# Virtual sites: force redistribution and equivalent masses

**Student:** If the hydrogens of a methyl group in ethane are made massless, a force on one of them should give it an infinite acceleration. How can such a model have equations of motion?

**Lecturer:** The hydrogen gets no coordinates of its own. Take one classical molecule, without periodic images. Its mass sits on *carriers* at $\mathbf r_1,\dots,\mathbf r_N$, and the hydrogen is a *virtual site* placed by a rule $\mathbf f$ with Jacobians $J_i$:

$$\mathbf r_v=\mathbf f(\mathbf r_1,\dots,\mathbf r_N),\qquad (J_i)_{\alpha\beta}=\frac{\partial f_\alpha}{\partial r_{i\beta}}.$$

The rule is differentiable, has no explicit time dependence and moves with the molecule: for every rotation $Q$ and translation $\mathbf t$,

$$\mathbf f(Q\mathbf r_1+\mathbf t,\dots,Q\mathbf r_N+\mathbf t)=Q\,\mathbf f(\mathbf r_1,\dots,\mathbf r_N)+\mathbf t.\tag{1}$$

The applied forces are $\mathbf F_i$ and $\mathbf F_v$. Define their virial as $W=\sum\mathbf r\cdot\mathbf F$, leaving out the forces that hold the carriers at fixed distances. Contributions from several sites add.

## First route: energy and symmetry

**Lecturer:** Let the forces derive from a potential $U(\mathbf r_1,\dots,\mathbf r_N,\mathbf r_v)$. Inserting the rule gives a potential $\tilde U$ of the carriers, and the chain rule gives

$$\tilde{\mathbf F}_i=-\frac{\partial\tilde U}{\partial\mathbf r_i}=-\frac{\partial U}{\partial\mathbf r_i}-J_i^{\mathsf T}\frac{\partial U}{\partial\mathbf r_v}=\mathbf F_i+J_i^{\mathsf T}\mathbf F_v.\tag{2}$$

**Student:** You have replaced one force by $N$ forces at other points. Why should the total force and torque survive?

**Lecturer:** Expand (1) to first order in a translation, and then in a rotation by the small angle vector $\boldsymbol\varphi$:

$$\sum_iJ_i=\mathbf 1,\qquad\sum_iJ_i(\boldsymbol\varphi\times\mathbf r_i)=\boldsymbol\varphi\times\mathbf r_v.$$

Transpose the first identity and apply it to $\mathbf F_v$. Dot the second with $\mathbf F_v$ and cycle the triple products. Since $\boldsymbol\varphi$ is arbitrary,

$$\sum_iJ_i^{\mathsf T}\mathbf F_v=\mathbf F_v,\qquad\sum_i\mathbf r_i\times J_i^{\mathsf T}\mathbf F_v=\mathbf r_v\times\mathbf F_v.\tag{3}$$

**Student:** Then the virial survives too?

**Lecturer:** That needs a further condition. Redistribution changes it by

$$\Delta W=\Big(\sum_iJ_i\mathbf r_i-\mathbf r_v\Big)\cdot\mathbf F_v.$$

For a linear rule $\mathbf r_v=\sum_iw_i\mathbf r_i$ with constant weights, (1) requires $\sum_iw_i=1$. Then $J_i=w_i\mathbf 1$ and the bracket vanishes:

$$\tilde{\mathbf F}_i=\mathbf F_i+w_i\mathbf F_v,\qquad\Delta W=0.\tag{4}$$

For a counterexample, put the hydrogen at a fixed distance $b$ from carrier 1, $\mathbf r_v=\mathbf r_1+b\mathbf n$, with $\mathbf n$ the unit vector from carrier 1 to carrier 2. The sum $\sum_iJ_i\mathbf r_i$ is the derivative of $\mathbf f$ under a uniform scaling of the carrier positions. Scaling leaves $\mathbf n$ unchanged, so the sum equals $\mathbf r_1$ and $\Delta W=-b\,\mathbf n\cdot\mathbf F_v$, although (3) holds.

**Student:** The forces are settled, but you removed the hydrogens' mass. That must change the motion.

**Lecturer:** It need not, if the carriers take over the inertia. Write the mass points of a rigid body as $\mathbf R+Q\mathbf s_k$, with $\mathbf R$ the centre of mass and $\mathbf s_k$ fixed body coordinates. Because $\sum_km_k\mathbf s_k=0$, the cross term in the kinetic energy drops out:

$$T=\tfrac12M|\dot{\mathbf R}|^2+\tfrac12\operatorname{tr}\big(\dot QS\dot Q^{\mathsf T}\big),\qquad M=\sum_km_k,\quad S=\sum_km_k\mathbf s_k\mathbf s_k^{\mathsf T}.$$

Make every atom a virtual site at its original body coordinates, so that $U(\mathbf R,Q)$ is unchanged. Rigidly connected carriers with the same $M$, centre of mass and $S$ then have the same Lagrangian $T-U$. Equal initial conditions give equal trajectories.

For a linear molecule with atoms at $\mathbf R+z_k\mathbf u$, where $|\mathbf u|=1$, this becomes

$$T=\tfrac12M|\dot{\mathbf R}|^2+\tfrac12I|\dot{\mathbf u}|^2,\qquad I=\sum_km_kz_k^2.$$

Two masses $M/2$ at $\mathbf R\pm\ell\mathbf u$ give the same expression with $M\ell^2$ in place of $I$. An atom at $z$ needs $w_++w_-=1$ and $(w_+-w_-)\ell=z$. Hence

$$\ell=\sqrt{I/M},\qquad w_\pm=\tfrac12\Big(1\pm\frac z\ell\Big).\tag{5}$$

For a symmetric linear molecule $\mathbf R$ is the midpoint. The derivation covers an asymmetric one as well, with $z$ measured from the centre of mass.

## Second route: Newton's laws and reactions

**Student:** All of that used a potential. Suppose I apply a friction force to the hydrogen.

**Lecturer:** Then start again. Treat the site as a particle of mass $\mu$, tied to the carriers by a linkage that enforces the rule. The linkage exerts reactions $\mathbf C_v$ on the site and $\mathbf C_i$ on the carriers. Assume it is ideal, meaning that the reactions do no net work in any displacement it allows:

$$\mathbf C_v\cdot\delta\mathbf r_v+\sum_i\mathbf C_i\cdot\delta\mathbf r_i=0.\tag{6}$$

The linkage allows arbitrary $\delta\mathbf r_i$, with $\delta\mathbf r_v=\sum_iJ_i\,\delta\mathbf r_i$; the bonds between carriers are separate constraints. The coefficient of each $\delta\mathbf r_i$ must therefore vanish, giving $\mathbf C_i=-J_i^{\mathsf T}\mathbf C_v$. Newton's law for the site is $\mu\ddot{\mathbf r}_v=\mathbf F_v+\mathbf C_v$, so

$$\mathbf C_i=J_i^{\mathsf T}(\mathbf F_v-\mu\ddot{\mathbf r}_v).$$

At $\mu=0$ this is the added force in (2), and $\mathbf C_v=-\mathbf F_v$. The net force on the massless hydrogen is zero, which removes your infinite acceleration.

**Student:** And now you borrow the Jacobian identities to get the torque?

**Lecturer:** There is no need. By (1), the linkage allows a common translation and a common rotation of site and carriers. A linear rule also allows the dilation $\delta\mathbf r=\varepsilon\mathbf r$ of all points. Insert these three displacements into (6), with $\mathbf C_v=-\mathbf F_v$:

$$\sum_i\mathbf C_i=\mathbf F_v,\qquad\sum_i\mathbf r_i\times\mathbf C_i=\mathbf r_v\times\mathbf F_v,\qquad\sum_i\mathbf r_i\cdot\mathbf C_i=\mathbf r_v\cdot\mathbf F_v.$$

The first two are (3). The third, with $\mathbf C_i=w_i\mathbf F_v$ for the linear rule, is (4).

**Student:** Can you get the two masses without kinetic energy?

**Lecturer:** Take two unknown equal masses $m$ at $\mathbf r_\pm=\mathbf R\pm\ell\mathbf u$, joined by a rod of tension $\lambda$. Geometry gives the weights $\tfrac12(1\pm z_v/\ell)$ for any $\ell$, so

$$m\ddot{\mathbf r}_\pm=\sum_v\tfrac12\Big(1\pm\frac{z_v}\ell\Big)\mathbf F_v\mp\lambda\mathbf u.$$

Add the two equations. Then subtract them and take the cross product with $\ell\mathbf u$, which removes the tension:

$$2m\ddot{\mathbf R}=\sum_v\mathbf F_v,\qquad 2m\ell^2\,\mathbf u\times\ddot{\mathbf u}=\sum_vz_v\mathbf u\times\mathbf F_v=\boldsymbol\tau.$$

The original molecule has momentum $M\dot{\mathbf R}$ and angular momentum $I\,\mathbf u\times\dot{\mathbf u}$ about its centre of mass. It obeys $M\ddot{\mathbf R}=\sum_v\mathbf F_v$ and $I\,\mathbf u\times\ddot{\mathbf u}=\boldsymbol\tau$. Agreement for arbitrary forces requires $m=M/2$ and $\ell^2=I/M$, which is (5). In both models $|\mathbf u|=1$ fixes the remaining component of $\ddot{\mathbf u}$.

For a nonlinear body with angular velocity $\boldsymbol\omega$, the angular momentum in body axes is $\sum_km_k\mathbf s_k\times(\boldsymbol\omega\times\mathbf s_k)=\mathsf I\boldsymbol\omega$, with $\mathsf I=(\operatorname{tr}S)\mathbf 1-S$. The Newton–Euler equations are

$$M\ddot{\mathbf R}=\sum_v\mathbf F_v,\qquad\mathsf I\dot{\boldsymbol\omega}+\boldsymbol\omega\times\mathsf I\boldsymbol\omega=\boldsymbol\tau.$$

Redistribution preserves their right-hand sides. With a common centre of mass, the same response to every force and torque therefore requires the same $M$ and $\mathsf I$, and hence the same $S=\tfrac12(\operatorname{tr}\mathsf I)\mathbf 1-\mathsf I$.

## The methyl hydrogens

**Student:** So two masses on the C–C axis will do for ethane?

**Lecturer:** No. A rotation about that axis leaves both carriers in place, so by (1) it leaves their virtual sites in place. They cannot carry an off-axis hydrogen.

Take a rigid, staggered model of ethane with assumed C–C length $d$ = 1.54 Å, C–H length $b$ = 1.1 Å and C–C–H angle $\theta$ = 110°. The masses are $m_{\rm C}$ = 12 amu and $m_{\rm H}$ = 1.008 amu. Put the carbons at $z=\pm d/2$. One methyl group has hydrogens at radius $\rho=b\sin\theta$, height $h=d/2-b\cos\theta$ and azimuths $0$, $\pm2\pi/3$. The other is its inversion image. Over three such azimuths $\cos^2$ and $\sin^2$ each sum to $3/2$ and the mixed terms cancel, so

$$S=\operatorname{diag}(S_\perp,S_\perp,S_\parallel),\qquad S_\perp=3m_{\rm H}\rho^2,\quad S_\parallel=\tfrac12m_{\rm C}d^2+6m_{\rm H}h^2.$$

The model has $M$ = 30.05 amu, axial moment $I_\parallel=2S_\perp$ = 6.46 amu Å² and transverse moment $I_\perp=S_\perp+S_\parallel$ = 25.4 amu Å².

**Student:** Three carriers, then?

**Lecturer:** Three carriers lie in a plane with their centre of mass, so their $S$ has a zero eigenvalue, and ours has none. Four suffice. Put masses $M/4$ at $(\sigma_xa,\sigma_ya,\sigma_zc)$, with the signs tabulated below. Each sign column sums to zero and the columns are mutually orthogonal, so $S=M\operatorname{diag}(a^2,a^2,c^2)$. Matching gives $a=\sqrt{S_\perp/M}$ = 0.328 Å and $c=\sqrt{S_\parallel/M}$ = 0.859 Å. By the same orthogonality, the weights

$$w=\tfrac14\Big(1+\sigma_x\frac xa+\sigma_y\frac ya+\sigma_z\frac zc\Big)$$

sum to one and reproduce the point $(x,y,z)$. For the hydrogen at $(\rho,0,h)$:

| Carrier | $\sigma_x$ | $\sigma_y$ | $\sigma_z$ | $w$ |
|---|---|---|---|---|
| 1 | + | + | + | 1.372 |
| 2 | + | − | − | 0.704 |
| 3 | − | + | − | -0.872 |
| 4 | − | − | + | -0.204 |

**Student:** Two weights are negative. Pushing the hydrogen pulls those carriers backwards!

**Lecturer:** Since $\rho>a$, the hydrogen lies outside the carriers' tetrahedron, and the opposed forces reproduce its longer lever arm. Test it with a force $F$ along $y$ on this hydrogen, starting from rest. The torque is $(-hF,0,\rho F)$, so the Newton–Euler equations give the hydrogen the acceleration

$$\ddot y=F\Big(\frac1M+\frac{\rho^2}{I_\parallel}+\frac{h^2}{I_\perp}\Big),$$

or $F/\ddot y$ = 3.995 amu. Now apply the forces $w_iF$ to the four carriers instead, solve for the six tensions that keep their distances fixed, and form $\ddot y=\sum_iw_i\ddot y_i$. The result is $F/\ddot y$ = 3.995 amu.

Compare the all-atom value of $F/\ddot y$ with that of four carriers whose half-width $a$ is varied, at fixed $M$ = 30.05 amu and $c$ = 0.859 Å, with the weights adjusted to keep the hydrogen in place. The total force and torque are the same for every $a$, but the carriers' moments $2Ma^2$ and $M(a^2+c^2)$ are not, so the hydrogen responds as too light on a narrow tetrahedron and too heavy on a wide one. The plotted curve meets the all-atom value only at $a=\sqrt{S_\perp/M}$ = 0.328 Å.

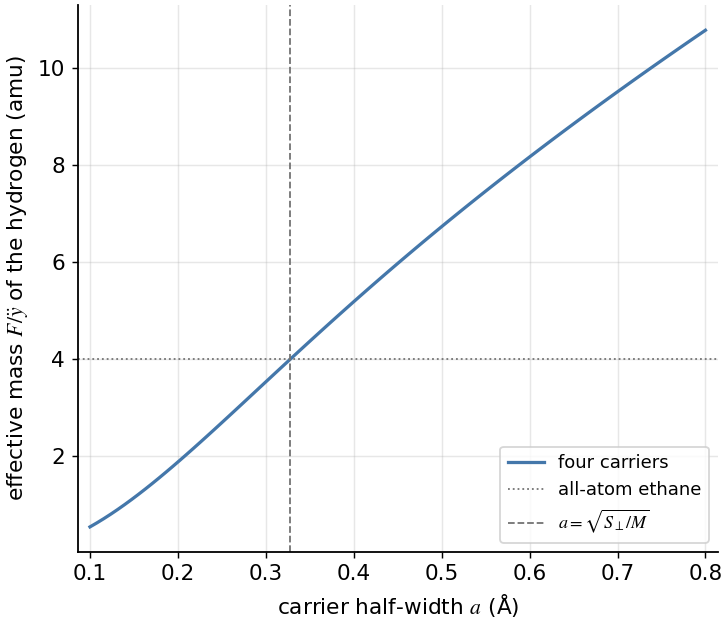

## What each route assumes

**Student:** Which premises did each argument use?

**Lecturer:** The first assumes a differentiable potential and Lagrange's equations. It obtains the redistribution as a gradient, and the mass model from equality of kinetic energies.

The second needs no potential, so it covers your friction force, provided the force is the same function of the sites' positions and velocities in both models. It assumes instead the ideal linkage (6), a massless site, and internal constraint forces with zero total force and torque, so that they cancel from the Newton–Euler equations.

Both use a differentiable, time-independent rule for (2), add condition (1) to preserve total force and torque, and add constant weights summing to one to obtain (4). Neither uses rigidity for those results. Rigidity enters with the equivalent masses: our ethane model has fixed bond lengths, angles and torsion, and the two-mass model (5) further requires all atoms to lie on one line.